Sixth-power law for well-width fluctuations: limits and scaling

1. Model and conventions

Hole energy is counted upward into the valence band. One heavy-hole subband is occupied at T = 0, with in-plane mass m, confinement mass m_z, twofold pseudospin and sheet density p, so k_F = √(2πp). The well is flat and has mean width L. Its local width is L + d(r), with

⟨d⟩ = 0, ⟨d(r)d(0)⟩ = Δ² exp(−r²/Λ²), Δ ≪ L ≪ Λ.

The level follows the local width. Scattering is elastic, conserves pseudospin and is treated in the Born approximation. Screening is linear, static and of Hartree type. The mobility μ below is the one limited by these width fluctuations.

2. Dimensional analysis

Behind hard walls the confinement problem contains ħ, m_z and the width. The one energy they form is ħ²/(m_z L²), so a shift linear in d must go as ħ²d/(m_z L³). The ground level fixes the factor:

E₁ = π²ħ²/(2m_z L²)
δE = −F d, F = π²ħ²/(m_z L³).

A wider spot lowers the level. The rate contains F², hence 1/τ ∝ L⁻⁶.

3. Mobility

The transform of the correlator is S(q) = πΔ²Λ² exp(−q²Λ²/4). The golden rule with q = 2k_F sin(θ/2) gives

1/τ = [mF²/(2πħ³)] ∫₀^{2π} dθ (1 − cos θ) S(q)/ε(q)².

For a thin sheet and q ≤ 2k_F,

ε = 1 + q_s/q, q_s = me²/(2πε₀κħ²).

Set u = θ/2, a = k_FΛ and s = q_s/(2k_F). Then

μ = eτ/m = e m_z² L⁶ / (π⁵ ħ m² Δ² Λ² J)
J(a,s) = (4/π) ∫₀^{π/2} du sin⁴u exp(−a² sin²u)/(sin u + s)².

J does not contain L. At fixed p, Δ, Λ, masses and κ, μ ∝ L⁶.

4. Correlation length and screening

Let b = as = q_sΛ/2. For a ≫ 1 small angles dominate. With v = a sin u,

J → C(b)/a³, C(b) = (4/π) ∫₀^∞ dv v⁴ exp(−v²)/(v + b)².

Expanding the integrands gives four corners:

• Short Λ, weak screening: J = 1 − 3a²/4 at s = 0, and J = 1 − 8s/π at a = 0. So μ ∝ Λ⁻².
• Short Λ, strong screening (a → 0, s ≫ 1): J = [3/(4s²)](1 − 1.81/s). Again μ ∝ Λ⁻².
• Long Λ, weak screening: J = [1/(√π a³)](1 + 3/(4a²)) at s = 0. For a → ∞ and small b the factor is 1 − 4b/√π instead. So μ ∝ Λ.
• Long Λ, strong screening (a → ∞, b ≫ 1): J = [3/(2√π a³b²)](1 − 16/(3√π b)). So μ ∝ Λ³.

Crossovers, where leading terms are equal:

• short to long Λ, unscreened: k_FΛ = π^(−1/6) = 0.826;
• weak to strong screening, short Λ: q_s = √3 k_F;
• weak to strong screening, long Λ: q_sΛ = √6.

Since q_s ∝ m/κ, the factor m⁻² in μ cancels under strong screening. There μ is independent of m and varies as κ⁻². Under weak screening μ ∝ m⁻² and is independent of κ.

5. Density

Vary p at fixed q_s and Λ, within one subband.

• Low p: a → 0 and s → ∞, so J → 3k_F²/q_s² and μ ∝ 1/p.
• High p: a → ∞ at fixed b, so J → C(b)/(k_FΛ)³ and μ ∝ p^(3/2).

The two asymptotes meet at

k_FΛ = [C(b)(q_sΛ)²/3]^(1/5).

6. Roughness height

For Gaussian d, expand E₁(1 + d/L)⁻² through third order in d. The mean level rises by 3E₁Δ²/L². This shift is uniform and does not scatter. The variance of the level is

(FΔ)² [1 + 33Δ²/(2L²) + …].

At leading order μ ∝ Δ⁻². The first two variance terms are equal at Δ/L = √(2/33) = 0.246, which marks the end of the small-Δ ordering.

7. Barrier height

Now let the barrier be V₀, with the same m_z inside and outside. Define ℓ = ħ/√(2m_zV₀) and x = kL/2, where k is the wave number in the well. Matching the even state gives

E/V₀ = cos²x, L/ℓ = 2x/cos x.

Differentiating both with respect to x,

F = −dE/dL = (V₀/ℓ) G, G = cos³x sin x/(x sin x + cos x).

• Wide well, L ≫ ℓ: k(L + 2ℓ) ≈ π, so F ≈ π²ħ²/[m_z(L + 2ℓ)³]. The local exponent is d ln μ/d ln L ≈ 6L/(L + 2ℓ) ≈ 6 − 12ℓ/L.
• Narrow well, L ≪ ℓ: G = [L/(2ℓ)][1 − 2L²/(3ℓ²)]. So μ ∝ L⁻², as long as the state's extent stays well below Λ and the sheet form of ε is kept.

F peaks, and μ has its minimum, at L = 1.07 ℓ. The sixth power belongs to the wide side.

Against the constant hard-wall exponent 6, the finite barrier gives a local exponent d ln μ/d ln L that climbs from near −2 in narrow wells towards 6 in wide ones, plotted here against L/ℓ at fixed p, Δ, Λ, V₀, masses and κ with thin-sheet screening. It crosses zero at L = 1.07 ℓ, the minimum of μ. The wide-well form 6L/(L + 2ℓ) follows it closely on the wide side but misses the change of sign.

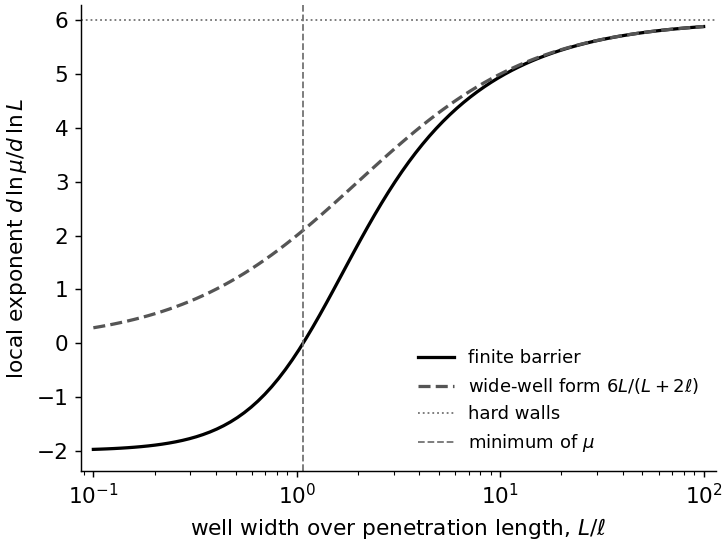

8. Finite thickness in the screening

Return to hard walls. The holes spread over the well, so the Coulomb term in ε acquires the factor

⟨exp(−q|z − z′|)⟩ ≈ 1 − cqL, c = ⟨|z − z′|⟩/L.

With ζ = z/L, the cumulative density is P(ζ) = ζ − sin(2πζ)/(2π), and

c = 2∫₀¹ P(1 − P) dζ = 1/3 − 5/(4π²) = 0.207.

Thus ε falls by cq_sL. To first order in this shift,

d ln μ/d ln L = 6 − 2c q_s L ⟨1/ε⟩,

where ⟨…⟩ is weighted by the integrand of J. For long Λ and strong screening, q_s/ε → q and ⟨q⟩ = 16/(3√πΛ). The loss of exponent is then 32cL/(3√πΛ): the sixth power is recovered as L/Λ → 0.

9. Numbers for a strained-Ge well model

Given: L = 12 nm, p = 10¹¹ cm⁻².
Assumed: m = 0.06 mₑ, m_z = 0.2 mₑ, V₀ = 0.1 eV, Δ = 0.5 nm, Λ = 50 nm.
Permittivity: κ = 16.2, the compiled value for Ge at 300 K (Ioffe Institute), adopted as the model's κ.

All results below are the model's.

• Hard-wall level: E₁ = 13.1 meV. Fermi energy: 3.99 meV, below the hard-wall subband gap 3E₁.
• Level shift for d = Δ: −1.09 meV.
• Regime: k_FΛ = 3.96, q_s/(2k_F) = 0.883, b = 3.50. The point lies on the long-Λ side and above the screening crossover b = √(3/2).
• Density crossover: p = 5.08 × 10⁹ cm⁻². The given density lies above it.
• Hard walls, thin-sheet screening: J = 6.06 × 10⁻⁴, μ = 4.35 × 10⁶ cm²/(V s).
• Finite barrier, same screening: ℓ = 1.38 nm, μ = 1.55 × 10⁷ cm²/(V s). Penetration weakens F and raises μ.

Widen the well to 18 nm with all else fixed. Hard walls multiply μ by 11.4; the finite barrier multiplies it by 7.60. The mean exponent between the two widths is 5.00, below 6.

Finite thickness in the screening, taken alone with hard walls, lowers the local exponent at the first width by 0.198 to first order.